# Temperature-dependent degeneracy of split dopant ground states

## Statement

A dopant binds either no carrier or one carrier. Its one-carrier levels have multiplicities $d_i$ and lie at heights $\Delta_i\ge 0$ above the lowest of them, so that $\Delta_1=0$. The ionized dopant has one microstate. In equilibrium at temperature $T$ the degeneracy factor is

$$g(T)=\sum_i d_i\,e^{-\Delta_i/k_BT}. \tag{1}$$

For a donor with lowest one-electron level $E_1$ and Fermi level $\mu$,

$$\frac{N_0}{N_+}=g(T)\,e^{(\mu-E_1)/k_BT},\qquad \frac{N_+}{N_D}=\frac{1}{1+g(T)\,e^{(\mu-E_1)/k_BT}}, \tag{2}$$

where $N_0$ and $N_+$ are the densities of neutral and ionized donors and $N_D=N_0+N_+$.

Two cases follow from the level schemes derived below:

- Donor with three equivalent valleys, orbital singlet below orbital doublet by $\Delta$: $g=2+4e^{-\Delta/k_BT}$. This is the model used here for nitrogen on the cubic site of 4H-SiC.
- Acceptor with a quartet of hole states below a doublet by $\Delta_{so}$: $g=4+2e^{-\Delta_{so}/k_BT}$. This is the model used here for boron in diamond.

## Conventions and premises

All multiplicities include spin. The energy $E_i$ is the total energy of the dopant with one electron in level $i$, minus the total energy of the ionized dopant. Energies and $\mu$ share one zero, and $E_c$ is the conduction band edge. The ionization energy is counted from the lowest level, $I=E_c-E_1>0$.

The premises are:

1. Dopants are independent and exchange carriers with a reservoir at $\mu$ and $T$.
2. Binding of a second carrier is excluded.
3. The list of bound levels is finite, and the level energies do not depend on temperature.
4. Free electrons follow Boltzmann statistics, $n=N_c\,e^{-(E_c-\mu)/k_BT}$, where $N_c$ is the effective density of states.

Premise 4 enters when the free-electron density is calculated. Equations (1) and (2) do not need it.

## Smallest model

Take one orbital for each of three equivalent valleys, $|1\rangle,|2\rangle,|3\rangle$, orthonormal and with common energy $E_0$. Let each pair be coupled by the real matrix element $-v$ with $v>0$:

$$h=E_0\,\mathbb 1+\begin{pmatrix}0&-v&-v\\-v&0&-v\\-v&-v&0\end{pmatrix}. \tag{3}$$

Spin doubles each orbital and does not enter $h$. With the empty donor included, the model has seven states: one ionized and six neutral.

Its solution is

$$E_1=E_0-2v\ \ (d_1=2),\qquad E_2=E_0+v\ \ (d_2=4),\qquad \Delta=3v, \tag{4}$$

$$g(T)=2+4e^{-3v/k_BT}. \tag{5}$$

The factor rises with temperature from 2 to 6. At low temperature the spin of the orbital singlet is left; at high temperature all six states count equally.

## Proof of the general statement

Set the energy of the ionized donor to zero. A neutral donor in a state of level $i$ has energy $E_i$ and one electron more, so its grand-canonical weight is $e^{-(E_i-\mu)/k_BT}$. The sum over all states of one donor is

$$Z=1+\sum_i d_i\,e^{-(E_i-\mu)/k_BT}.$$

Insert $E_i=E_1+\Delta_i$ and take the common factor out of the sum:

$$Z=1+e^{(\mu-E_1)/k_BT}\sum_i d_i\,e^{-\Delta_i/k_BT}=1+g(T)\,e^{(\mu-E_1)/k_BT}.$$

The first term is the weight of the ionized donor and the second is the weight of the neutral donor. Their ratio is the first part of (2), and $1/Z$ is the second part.

Within the neutral donors, level $i$ has the share

$$p_i=\frac{d_i\,e^{-\Delta_i/k_BT}}{g(T)}. \tag{6}$$

For an acceptor the bound carrier is a hole. Let $W_i=W_1+\Delta_i$ be the energy of the neutral acceptor minus that of the ionized acceptor. The neutral acceptor has one electron fewer, so its weight relative to the ionized one is $e^{-(W_i+\mu)/k_BT}$ per state. With the acceptor level defined on the electron scale by $E_A=-W_1$,

$$\frac{N_0}{N_-}=g(T)\,e^{(E_A-\mu)/k_BT}. \tag{7}$$

The heights $\Delta_i$ in (1) are therefore excitation energies of the neutral dopant for donors and acceptors alike.

## Solution of the three-valley model

The symmetric combination $(1,1,1)/\sqrt3$ gives, in each row of the coupling matrix, $-v-v=-2v$ times its own entry. It is an eigenvector with energy $E_0-2v$.

For a vector $(a_1,a_2,a_3)$ with $a_1+a_2+a_3=0$, the first row gives $-v(a_2+a_3)=va_1$, and the other rows give $va_2$ and $va_3$. Such vectors form a two-dimensional space, spanned for example by $(1,-1,0)$ and $(1,1,-2)$. Their energy is $E_0+v$. This proves (4). The characteristic polynomial of the coupling matrix is accordingly $(z+2v)(z-v)^2$.

The six neutral states now give

$$Z=1+e^{\mu/k_BT}\left[2e^{-(E_0-2v)/k_BT}+4e^{-(E_0+v)/k_BT}\right]
=1+e^{(\mu-E_1)/k_BT}\left[2+4e^{-3v/k_BT}\right]. \tag{8}$$

The last bracket is (1) with the level list $(d_1,\Delta_1)=(2,0)$ and $(d_2,\Delta_2)=(4,3v)$. The direct sum over the model and the general statement agree term by term.

## Free-electron density

Multiply $n=N_c\,e^{-(E_c-\mu)/k_BT}$ by $N_+/N_0$ from (2). The Fermi level cancels:

$$K(T)\equiv\frac{nN_+}{N_0}=\frac{N_c}{g(T)}\,e^{-I/k_BT}. \tag{9}$$

For three parabolic valleys with density-of-states mass $m_v$ each and two spin states,

$$N_c=6\int\frac{d^3k}{(2\pi)^3}\,e^{-\hbar^2k^2/2m_vk_BT}=6\left(\frac{m_vk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{10}$$

Without compensating acceptors and with holes left out, neutrality reads $n=N_+$. Put $y=n/N_D$ and $r=K/N_D$. Then (9) becomes $y^2=r(1-y)$, whose positive root is

$$y=\frac r2\left(\sqrt{1+\frac4r}-1\right). \tag{11}$$

The response to a change of $g$ follows by taking the logarithm of $y^2/(1-y)=r$ and using $r\propto1/g$ at fixed $T$, $I$, $N_c$ and $N_D$:

$$\frac{\partial\ln n}{\partial\ln g}=-\frac{1-y}{2-y}. \tag{12}$$

The magnitude lies between 0, for full ionization, and 1/2, for weak ionization.

## Numbers at 300 K

The model donor has an assumed coupling $v=$ 15 meV, an assumed ionization energy $I=$ 120 meV and an assumed valley mass $m_v=$ 0.4 $m_e$. The donor density is given as 10¹⁷ cm$^{-3}$. The results belong to this model of the cubic-site donor.

The splitting is $\Delta=3v=$ 45 meV, which is smaller than $I$, so the doublet is bound. With $\Delta/k_BT=$ 1.74,

$$g=2+4e^{-\Delta/k_BT}$$

has the value 2.70. The orbital doublet holds the share 0.260 of the neutral donors.

Equation (10) gives $N_c=$ 1.90 × 10¹⁹ cm$^{-3}$, and (9) gives $K=$ 6.80 × 10¹⁶ cm$^{-3}$. From (11) the ionized fraction is 0.552 and the electron density is 5.52 × 10¹⁶ cm$^{-3}$.

The occupation formula (2) can be checked by a direct sum over the states. Diagonalizing the seven-state matrix of energy minus $\mu$ times electron number, at the Fermi level that belongs to this density, and summing its Boltzmann weights gives an ionized fraction of 0.551862. Equation (11) gives 0.551862.

Fixed factors give different densities at the same $I$ and $N_c$:

| Factor used | Ionized fraction | Electron density (cm$^{-3}$) |
|---|---:|---:|
| 2, doublet left out | 0.603 | 6.03 × 10¹⁶ |
| $g(T)$ from (5) | 0.552 | 5.52 × 10¹⁶ |
| 6, splitting left out of $g$ | 0.421 | 4.21 × 10¹⁶ |

The factor 2 overstates the ionization because it omits four neutral states. The factor 6 understates it because it gives each doublet state the weight of a singlet state.

The neglect of holes can be tested with the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016; temperature not stated), used here as the gap at 300 K. With an assumed valence-band density of states $N_v=$ 2 × 10¹⁹ cm$^{-3}$, the relation $np=N_cN_v\,e^{-E_g/k_BT}$ gives $p/n=$ 2.1 × 10⁻⁵⁰. Holes do not change the printed figures.

## Apparent ionization energy

A temperature-dependent $g$ changes the slope of an Arrhenius plot. Write $\beta=1/k_BT$. Differentiating (1) gives

$$-\frac{d\ln g}{d\beta}=\sum_i p_i\Delta_i\equiv\langle\Delta\rangle .$$

With $I$ independent of temperature, (9) then yields

$$-\frac{d}{d\beta}\ln\frac{K}{N_c}=I-\langle\Delta\rangle. \tag{13}$$

The slope measures the mean binding energy of the neutral donors, since a donor in level $i$ is bound by $I-\Delta_i$. For the three-valley model,

$$\langle\Delta\rangle=\frac{4\Delta e^{-\beta\Delta}}{2+4e^{-\beta\Delta}}=\frac{2\Delta}{e^{\beta\Delta}+2}. \tag{14}$$

Because $e^{\beta\Delta}>1$ at finite temperature, this mean stays below $2\Delta/3$.

The tangent to $\ln(K/N_c)$ at a chosen temperature also has an intercept at $\beta=0$. Adding $\beta(I-\langle\Delta\rangle)$ to $-\ln g-\beta I$ gives the intercept $-\ln g^*$ with

$$g^*=g\,e^{\langle\Delta\rangle/k_BT}. \tag{15}$$

This quantity has a direct meaning. Each state of level $i$ has probability $p_i/d_i$ within the neutral donors, so their entropy is

$$\frac{S}{k_B}=-\sum_i p_i\ln\frac{p_i}{d_i}=\sum_i p_i\left(\ln g+\beta\Delta_i\right)=\ln g+\beta\langle\Delta\rangle=\ln g^*.$$

The apparent energy $I-\langle\Delta\rangle$ therefore belongs with $g^*$, whereas the spectroscopic energy $I$ belongs with $g$. Combining $I-\langle\Delta\rangle$ with $g$ would count the excitation energy in the exponent without its matching factor.

Compared with $g$, the factor $g^*$ rises much earlier from the singlet value 2 towards the six-state value 6. Both are plotted against temperature for the three-valley donor, with the splitting held at $\Delta=$ 45 meV. At 600 K, $g^*$ has reached 5.46, while $g$ is still 3.68.

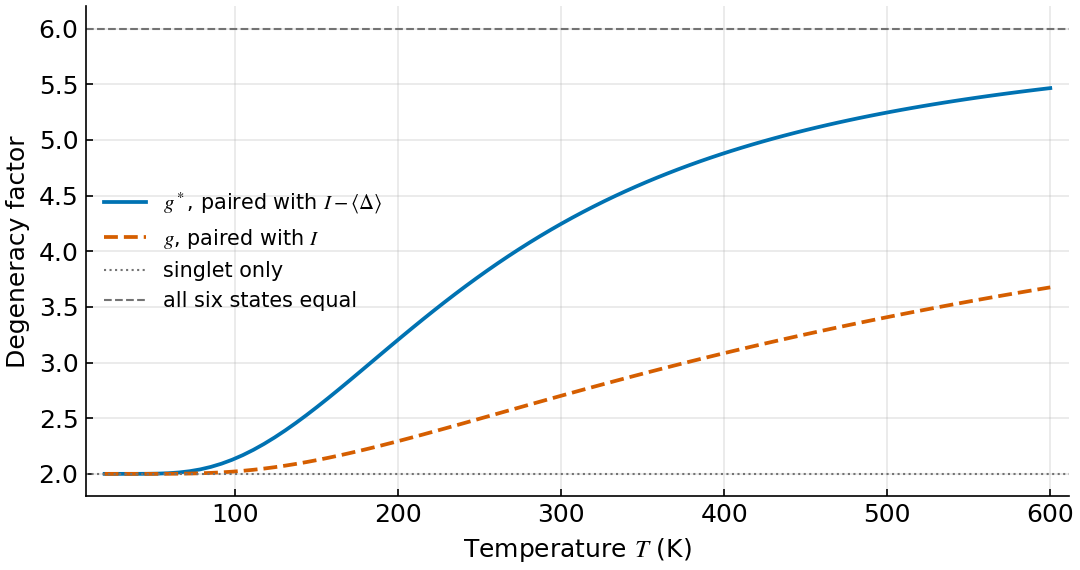

For the model donor:

| $T$ (K) | $g$ | Doublet share | $\langle\Delta\rangle$ (meV) | $I-\langle\Delta\rangle$ (meV) | $g^*$ |
|---:|---:|---:|---:|---:|---:|
| 100 | 2.02 | 0.0107 | 0.480 | 120 | 2.14 |
| 300 | 2.70 | 0.260 | 11.7 | 108 | 4.25 |
| 600 | 3.68 | 0.456 | 20.5 | 99.5 | 5.46 |

## Choice of the reference level

The factor $g$ depends on the energy with which it is paired. The product $g\,e^{-E_1/k_BT}$ is fixed by the spectrum; its two factors are not. If the occupation is written with the unsplit valley energy $E_0$ in place of $E_1$, the factor becomes

$$G_0=g\,e^{2v/k_BT}=2e^{2v/k_BT}+4e^{-v/k_BT}. \tag{16}$$

The coupling matrix has zero trace, so the terms linear in $v$ cancel. For $v\ll k_BT$,

$$G_0=6\left[1+\left(\frac{v}{k_BT}\right)^2+O\!\left(\left(\frac{v}{k_BT}\right)^3\right)\right].$$

The arithmetic–geometric mean inequality, applied to $e^{2v/k_BT},e^{-v/k_BT},e^{-v/k_BT}$, whose product is 1, gives $G_0\ge6$. At 300 K the model has $G_0=$ 8.62, compared with $g=$ 2.70. Both describe the same occupation, each with its own reference level.

Another equivalent form keeps the factor 2 and moves the level. Equating $2e^{-E^*/k_BT}$ with $g\,e^{-E_1/k_BT}$ gives

$$E^*=E_1-k_BT\ln\frac g2. \tag{17}$$

At 300 K this effective level lies 7.77 meV below $E_1$. The shift expresses the weight of the doublet; the spectrum itself has not moved.

## Quartet and doublet of an acceptor

Model the bound hole by orbital angular momentum $l=1$ and spin $s=1/2$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$ and the hole Hamiltonian

$$h_{so}=-\frac{2\Delta_{so}}{3}\,\mathbf L\cdot\mathbf S,\qquad \Delta_{so}>0.$$

With $\mathbf J=\mathbf L+\mathbf S$,

$$\mathbf L\cdot\mathbf S=\tfrac12\left[j(j+1)-l(l+1)-s(s+1)\right].$$

This is $1/2$ for the four states with $j=3/2$ and $-1$ for the two states with $j=1/2$. The hole energies are $-\Delta_{so}/3$ and $+2\Delta_{so}/3$. The quartet is lowest, the doublet lies $\Delta_{so}$ above it, and (1) gives

$$g=4+2e^{-\Delta_{so}/k_BT}. \tag{18}$$

For an assumed splitting of 6 meV in the diamond acceptor model, the factor at 300 K is 5.59. It enters (7) with $E_A$ taken at the quartet.